# Number of bound states of N equally spaced delta wells

**Comment 1: what is assumed, and what a delta well means.** A particle of mass $m$ moves on a line in the potential

$$V(x)=-g\sum_{i=1}^{N}\delta(x-x_i),\qquad g>0,\qquad x_{i+1}-x_i=d>0 .$$

The wave function $\psi$ is continuous. Integrating the Schrödinger equation over a vanishing interval around $x_i$ gives

$$-\frac{\hbar^2}{2m}\left[\psi'(x_i^+)-\psi'(x_i^-)\right]-g\,\psi(x_i)=0,$$

because the term $E\psi$ is bounded and contributes nothing. With $\kappa_0=mg/\hbar^2$ this is the jump condition

$$\psi'(x_i^+)-\psi'(x_i^-)=-2\kappa_0\,\psi(x_i).$$

A bound state is a nonzero, square-integrable solution. The claim to be proved is:

> The number of bound states equals the number of integers $j=0,1,\dots,N-1$ with $\kappa_0 d>1-\cos(j\pi/N)$.

**Comment 2: why every bound state has negative energy.** The jump conditions define a self-adjoint Hamiltonian, so $E$ is real. Suppose $E\ge 0$. To the left of $x_1$ the solution is $A\cos kx+B\sin kx$ with $k>0$, or $A+Bx$ if $E=0$. Neither is square-integrable on a half-line unless $A=B=0$. Then $\psi$ vanishes to the left of $x_1$, and continuity gives $\psi(x_1)=0$. The jump at $x_1$ is therefore zero, and $\psi'(x_1^+)=0$. A solution of a second-order linear equation with zero value and zero slope vanishes, so $\psi=0$ up to $x_2$. Repeating the argument well by well gives $\psi=0$ everywhere, which is not a state. Hence

$$E=-\frac{\hbar^2\kappa^2}{2m},\qquad \kappa>0 .$$

**Comment 3: why the sum of exponentials loses no solution.** Let $\psi$ be a bound state with decay constant $\kappa$. Set $c_i=(\kappa_0/\kappa)\,\psi(x_i)$ and

$$\varphi(x)=\sum_{j=1}^{N}c_j\,e^{-\kappa|x-x_j|}.$$

The slope of $e^{-\kappa|x-x_i|}$ changes by $-2\kappa$ at $x_i$, so $\varphi'$ jumps there by $-2\kappa c_i=-2\kappa_0\psi(x_i)$. This is the jump of $\psi'$. The difference $\chi=\psi-\varphi$ thus has a continuous derivative and obeys $\chi''=\kappa^2\chi$ on the whole line. It has the form $\alpha e^{\kappa x}+\beta e^{-\kappa x}$, and square integrability forces $\alpha=\beta=0$. So $\psi=\varphi$.

Evaluating $\psi=\varphi$ at $x_i$ gives

$$\kappa c_i=\kappa_0\sum_{j=1}^{N}e^{-\kappa|x_i-x_j|}\,c_j .$$

Conversely, let $c\ne0$ solve these equations for some $\kappa>0$. Then $\varphi(x_i)=\kappa c_i/\kappa_0$, so $\varphi$ is nonzero and its slope jumps by $-2\kappa c_i=-2\kappa_0\varphi(x_i)$, as required. Bound states at $\kappa$ and null vectors $c$ therefore correspond one to one, and the levels are the positive roots of

$$\det\left[\kappa\,\delta_{ij}-\kappa_0\,e^{-\kappa|x_i-x_j|}\right]=0 .$$

**Comment 4: why this determinant is awkward for counting.** At $\kappa=0$ the matrix becomes $-\kappa_0$ times the matrix whose entries are all 1. That matrix has rank one, so for $N\ge2$ the determinant vanishes at $\kappa=0$ for every value of $\kappa_0$. By Comment 2 this root is not a bound state. We extract the threshold information from a matrix that stays regular there.

Write $\mathcal E_{ij}(\kappa)=e^{-\kappa|x_i-x_j|}$. If $\mathcal E$ is invertible, the equation $\kappa c=\kappa_0\mathcal E c$ is equivalent to

$$A(\kappa)\,c=\kappa_0\,c,\qquad A(\kappa)=\kappa\,\mathcal E(\kappa)^{-1}.$$

The problem then reads: for which $\kappa>0$ is the fixed number $\kappa_0$ an eigenvalue of $A(\kappa)$?

**Comment 5: why the inverse exists and the eigenvalues rise.** The Fourier representation

$$e^{-\kappa|x|}=\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,\frac{2\kappa}{k^2+\kappa^2}\,e^{ikx}$$

turns the quadratic form of $\mathcal E/\kappa$ into

$$\frac{c^\dagger\mathcal E(\kappa)\,c}{\kappa}=\frac1\pi\int_{-\infty}^{\infty}\frac{dk}{k^2+\kappa^2}\,\Big|\sum_{j}c_j e^{-ikx_j}\Big|^2 .$$

Exponentials in $k$ with different $x_j$ are linearly independent, so the squared modulus is not identically zero when $c\neq0$. Two facts follow for each $c\ne0$: the form is positive, and it decreases strictly as $\kappa$ grows. The first fact makes $\mathcal E$ invertible.

The second fact carries over to the eigenvalues. Let $\mu_0\ge\mu_1\ge\dots\ge\mu_{N-1}>0$ be those of $\mathcal E/\kappa$, and take $\kappa<\kappa'$. On the space spanned by the eigenvectors of $\mu_0(\kappa'),\dots,\mu_j(\kappa')$, the form at $\kappa'$ is at least $\mu_j(\kappa')$ for unit vectors. The form at $\kappa$ is larger for each of them, and its minimum over the unit sphere is attained, so this minimum exceeds $\mu_j(\kappa')$. By the min–max theorem $\mu_j(\kappa)$ is at least that minimum. Hence $\mu_j(\kappa)>\mu_j(\kappa')$.

The eigenvalues of $A$ are $a_j=1/\mu_j$, in ascending order. They are continuous and strictly increasing in $\kappa$. For $\kappa\to\infty$ the matrix $\mathcal E$ tends to the identity, so $a_j/\kappa\to1$ and $a_j\to\infty$.

**Comment 6: the inverse written out.** Take $N\ge2$ and put $t=e^{-\kappa d}$. Equal spacing gives $\mathcal E_{ij}=t^{|i-j|}$. The inverse is $\mathcal E^{-1}=T/(1-t^2)$, where $T$ is tridiagonal with

- $T_{11}=T_{NN}=1$,
- $T_{ii}=1+t^2$ for $1<i<N$,
- $T_{i,i+1}=T_{i+1,i}=-t$.

To verify this, multiply $T$ by $\mathcal E$. In an interior row the diagonal element is

$$-t\cdot t+(1+t^2)-t\cdot t=1-t^2 .$$

At distance $n=|i-j|\ge1$ from the diagonal the element is

$$-t\cdot t^{\,n-1}+(1+t^2)\,t^{\,n}-t\cdot t^{\,n+1}=0 .$$

In the first row the diagonal element is $1-t\cdot t=1-t^2$, and for $j\ge2$ the element is $t^{\,j-1}-t\cdot t^{\,j-2}=0$. The last row follows by reflection. So $T\mathcal E=(1-t^2)\,I$.

With $q=\kappa d$, the dimensionless matrix $B(q)=d\,A(\kappa)$ has the entries

$$B_{11}=B_{NN}=\frac{q}{1-e^{-2q}},\qquad B_{ii}=q\coth q\ \ (1<i<N),\qquad B_{i,i+1}=B_{i+1,i}=-\frac{q}{2\sinh q}.$$

The level condition is that $\lambda=\kappa_0 d$ is an eigenvalue of $B(q)$.

**Comment 7: the threshold matrix and its eigenvalues.** For $q\to0$ the three kinds of entries tend to $\tfrac12$, $1$ and $-\tfrac12$. Call the limiting matrix $K$. It is finite, unlike $\mathcal E^{-1}$ itself, whose nonzero entries diverge as $1/q$.

Try the vector $v_i=\cos[\theta(i-\tfrac12)]$. In an interior row,

$$(Kv)_i=v_i-\tfrac12(v_{i-1}+v_{i+1})=(1-\cos\theta)\,v_i ,$$

by the addition theorem. The first row gives $\tfrac12v_1-\tfrac12v_2$. This agrees with the interior formula if $v_0=v_1$, and that equality holds because the cosine is even. The last row agrees with the interior formula if $v_{N+1}=v_N$, that is, if

$$\cos[\theta(N+\tfrac12)]-\cos[\theta(N-\tfrac12)]=-2\sin(N\theta)\sin(\theta/2)=0 .$$

The choices $\theta=j\pi/N$ with $j=0,\dots,N-1$ satisfy this. Their vectors are nonzero, since $v_1=\cos[j\pi/(2N)]>0$. Their eigenvalues

$$b_j(0^+)=1-\cos\frac{j\pi}{N}$$

are distinct because the cosine decreases strictly on $[0,\pi]$. An $N\times N$ matrix has at most $N$ distinct eigenvalues, so the list is complete, and it is already in ascending order.

**Comment 8: from thresholds to the number of states.** Let $b_j(q)=d\,a_j(\kappa)$ be the ordered eigenvalues of $B(q)$. By Comments 5 and 7, each $b_j$ rises continuously and strictly from the limit $1-\cos(j\pi/N)$, which it does not attain at any $q>0$, to infinity. It therefore takes the value $\lambda$ once if $\lambda>1-\cos(j\pi/N)$, and never otherwise. Equality yields no bound state.

The plot below shows the eigenvalues $b_j(q)$ for $N=6$, with a horizontal line at $\lambda=$ 1.378, the value that occurs in Comment 10. The curves for $j=0,\dots,3$ start below the line and cross it once each, at the roots $q_j$. Those for $j=4$ and $j=5$ start above the line and never meet it.

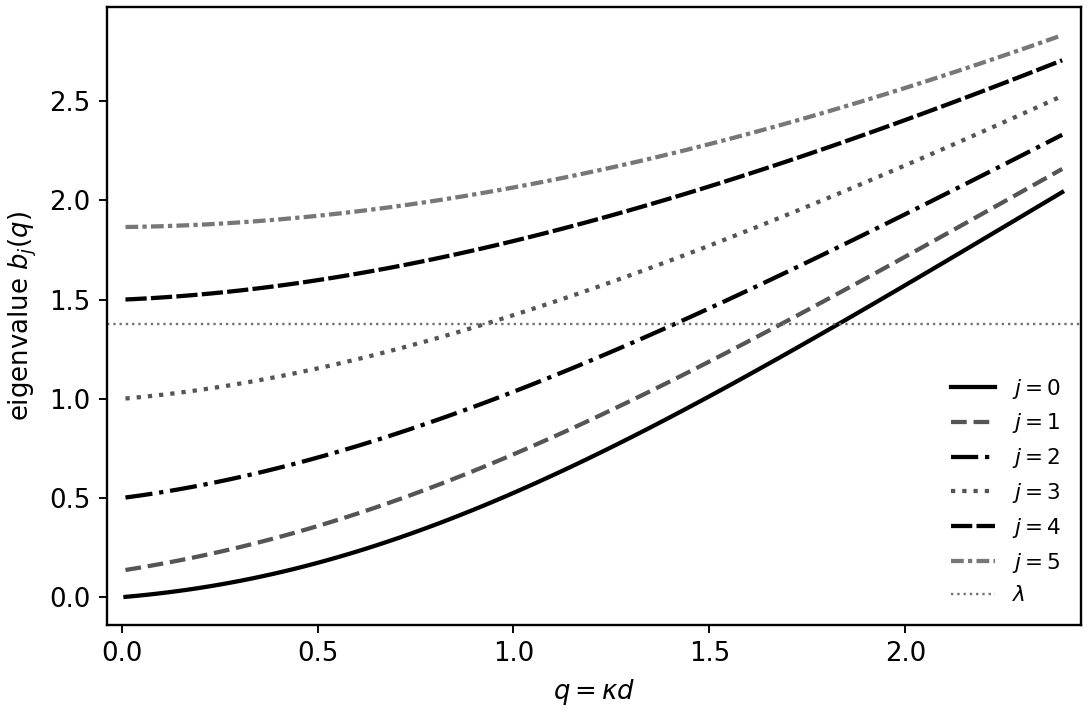

Two different $j$ cannot supply the same level. The off-diagonal entries of $B(q)$ are nonzero, so the eigenvalue equation fixes $c_2$ from $c_1$, then $c_3$, and so on. Each eigenvalue of $B(q)$ is simple, and the roots $q_j$ are distinct. This proves, for $N\ge2$,

$$\boxed{\,N_{\rm b}=\#\left\{\,j\in\{0,\dots,N-1\}:\ \kappa_0d>1-\cos\frac{j\pi}{N}\right\}\,}$$

For $N=1$ the secular equation is $\kappa=\kappa_0$, with one root, and the formula also gives one.

The highest threshold belongs to $j=N-1$. Since $\cos[(N-1)\pi/N]=-\cos(\pi/N)$, all $N$ states exist if and only if

$$\kappa_0 d>1+\cos\frac{\pi}{N}.$$

For $0<\kappa_0d\le2$ the condition on $j$ reads $j<(N/\pi)\arccos(1-\kappa_0d)$, so

$$N_{\rm b}=\left\lceil\frac N\pi\arccos(1-\kappa_0 d)\right\rceil .$$

For $\kappa_0d>2$ every threshold is exceeded and $N_{\rm b}=N$.

**Comment 9: a check with two wells.** For $N=2$ the antisymmetric vector $c=(1,-1)$ turns the secular equation into $\kappa=\kappa_0(1-e^{-\kappa d})$. The right side is concave in $\kappa$, starts at zero and has initial slope $\kappa_0d$. It meets the line $\kappa$ at some $\kappa>0$ if and only if $\kappa_0d>1$. The general formula gives the same threshold, $1-\cos(\pi/2)=1$.

**Comment 10: six attractive planes in a semiconductor.** Consider a model stack of six identical, thin attractive layers in a semiconductor, spaced by $d=$ 5 nm. The electron has a position-independent effective mass, assumed to be 0.07 $m_e$, and zero wave vector parallel to the layers. Each layer acts as a delta well of assumed strength $g=$ 0.300 eV nm. Energies are measured from the band edge between the layers. Then

$$\kappa_0=\frac{mg}{\hbar^2}=\text{0.276}\ \text{nm}^{-1},\qquad \lambda=\kappa_0d=\text{1.378} .$$

To find the levels, expand $\det[B(q)-\lambda I]$ by its leading minors $p_n$. Put

$$u=q\coth q-\lambda,\qquad v=\frac{q}{1-e^{-2q}}-\lambda,\qquad w=\frac{q^2}{4\sinh^2q}.$$

Expansion along the last row of each minor gives $p_0=1$, $p_1=v$, then $p_n=u\,p_{n-1}-w\,p_{n-2}$ for $n=2,\dots,5$, and finally

$$p_6=v\,p_5-w\,p_4=0 .$$

Each root $q_j$ gives the energy $E_j=-\hbar^2q_j^2/(2md^2)$.

| $j$ | threshold $1-\cos(j\pi/6)$ | $q_j=\kappa_jd$ | $E_j$ (meV) |
|---|---|---|---|
| 0 | 0 | 1.830 | −72.9 |
| 1 | 0.134 | 1.684 | −61.7 |
| 2 | 0.500 | 1.412 | −43.4 |
| 3 | 1 | 0.9284 | −18.8 |
| 4 | 1.50 | none | none |
| 5 | 1.87 | none | none |

The value of $\lambda$ lies between the thresholds for $j=3$ and $j=4$, so the six wells of this model hold four bound states. With the same mass and strength, all six states bind when the spacing exceeds

$$d_6=\frac{1+\cos(\pi/6)}{\kappa_0}=\text{6.77}\ \text{nm}.$$